## Appendix: Response of a photon Bell test near the boundary of the local polytope

**Criterion.** Alice and Bob choose settings $x,y\in\{0,1\}$ and record a click or no click in every trial. A no-signalling behaviour is fixed by eight probabilities: the singles $a_x,b_y$ and the coincidences $c_{xy}$. It is local if it is a setting-independent mixture of products of single-party response probabilities. Define the Clauser–Horne (CH) combinations

$$J_{xy}=c_{00}+c_{01}+c_{10}+c_{11}-2c_{1-x,1-y}-a_x-b_y .$$

By Fine's theorem, three statements are equivalent:

- The behaviour is local.
- A joint distribution of the four outcomes $A_0,A_1,B_0,B_1$ reproduces it.
- All eight inequalities $-1\le J_{xy}\le0$ hold.

These are the CHSH inequalities $|S_{xy}|\le2$, with $S_{xy}=2+4J_{xy}$. The local polytope has dimension 8, 16 deterministic vertices and 24 facets: these eight and 16 positivity facets, one per outcome probability.

**Model.** A periodically poled KTP (PPKTP) source is modelled as emitting one photon pair per trial in the polarisation state $(r|HH\rangle+|VV\rangle)/\sqrt{1+r^2}$. All parameter values, including the changes below, are assumed. We take $r=$ 0.3 and independent detectors of efficiency $\eta=$ 0.8. The polariser angles from $H$ are $\alpha_0=-\beta_0=$ 0.1 rad and $\beta_1=-\alpha_1=$ 0.5 rad. The Born rule gives

$$a_x=\eta\,\frac{r^2\cos^2\alpha_x+\sin^2\alpha_x}{1+r^2},\qquad c_{xy}=\eta^2\,\frac{(r\cos\alpha_x\cos\beta_y+\sin\alpha_x\sin\beta_y)^2}{1+r^2},$$

and $b_y$ follows from $a_x$ with $\alpha_x\to\beta_y$. Thus

$$J\equiv J_{00}=\eta^2K-2\eta m,$$

where $K=$ 0.252 is $c_{00}+c_{01}+c_{10}-c_{11}$ and $m=$ 0.0909 is the biased marginal $a_0=b_0$, both at unit efficiency. Since $J=$ 0.0157 is positive, the behaviour is nonlocal.

**Question.** Each change below, made separately, turns $J$ into $J'=J+\Delta J$. What are the sign and size of $\Delta J$, and does a local model appear?

**Reasoning.**

1. *Alice's efficiency falls by* $\delta=$ 0.1. Coincidences and her singles shrink while Bob's singles stay, so $\Delta J=-\delta(\eta K-m)$. Because $J>0$ implies $\eta K>2m$, $J$ falls by more than $\delta m$.

2. *Both efficiencies fall by* $\delta$. Coincidences scale quadratically and singles linearly, so $\Delta J=-2\delta(\eta K-m)+\delta^2K$, a drop less than twice the previous one. The violation ends at efficiency $2m/K=$ 0.722.

3. *Each detector independently gains background clicks with probability* $d=$ 0.01. Exchanging click and no click at both stations leaves $J$ invariant, and no-click probabilities acquire a factor $1-d$ per detector. Hence
$$J'=(1-d)^2J-d(1-d)s,\qquad s=2-a_0-b_0 .$$
Clicks are rare, so $s$ is near 2 and $\Delta J\approx-2d$. The violation ends at $d=J/(J+s)=$ 0.0084.

4. *The $HH$–$VV$ coherence is multiplied by an assumed factor* $v=$ 0.9. At $v=0$ the state is separable, hence local, so linearity in $v$ gives $J'\le vJ$. The interference term of $c_{xy}$ yields
$$\Delta J=-\frac{(1-v)\eta^2r}{2(1+r^2)}\sum_{x,y}(-1)^{xy}\sin2\alpha_x\sin2\beta_y .$$

5. *The state becomes maximally entangled,* $r=1$. Now $m=1/2$, and Tsirelson's bound $|S_{00}|\le2\sqrt2$ gives $K\le(1+\sqrt2)/2$. At any angles, therefore, $J'\le\eta^2(1+\sqrt2)/2-\eta=$ -0.0275, and the violation disappears.

**Calculation.** At the stated angles the formulas give:

| Change | $\Delta J$ | $J'$ | Local model |
|---|---|---|---|
| 1. One-sided loss | -0.0110 | 0.0046 | no |
| 2. Two-sided loss | -0.0196 | -0.0039 | yes |
| 3. Background | -0.0187 | -0.0030 | yes |
| 4. Dephasing | -0.0088 | 0.0068 | no |
| 5. Maximal entanglement | -0.0588 | -0.0431 | yes |

In every row the other three $J_{xy}$ lie between −0.471 and −0.219, within their bounds, so by Fine's theorem the sign of $J'$ decides the last column. After changes 2, 3 and 5 a joint distribution of all four outcomes exists, although the emitted state is entangled.

The weakly entangled state, $r=$ 0.3, crosses the local bound $J=0$ already at $\eta=$ 0.722, whereas the maximally entangled state needs 0.846 at the stated angles and at least 0.828 at any angles. The curves show $J$ against the common efficiency $\eta$ of both detectors, with the angles held fixed except in the Tsirelson bound. Background clicks with $d=$ 0.01 or dephasing with $v=$ 0.9 lower the curve of the weakly entangled state, but only the background moves its crossing beyond the assumed $\eta=$ 0.8.

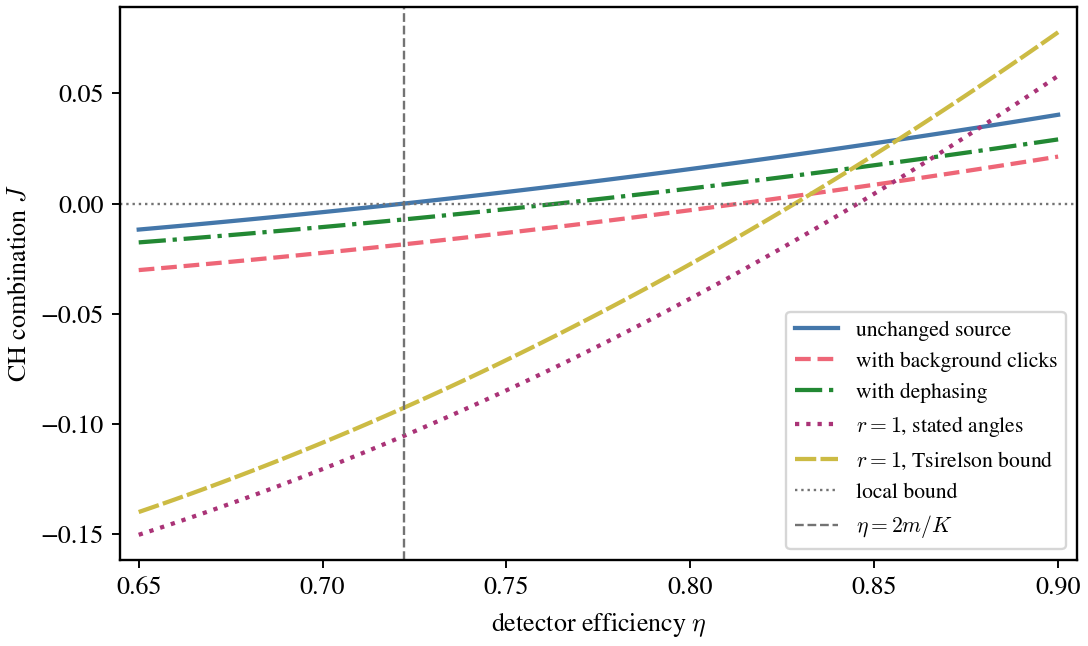

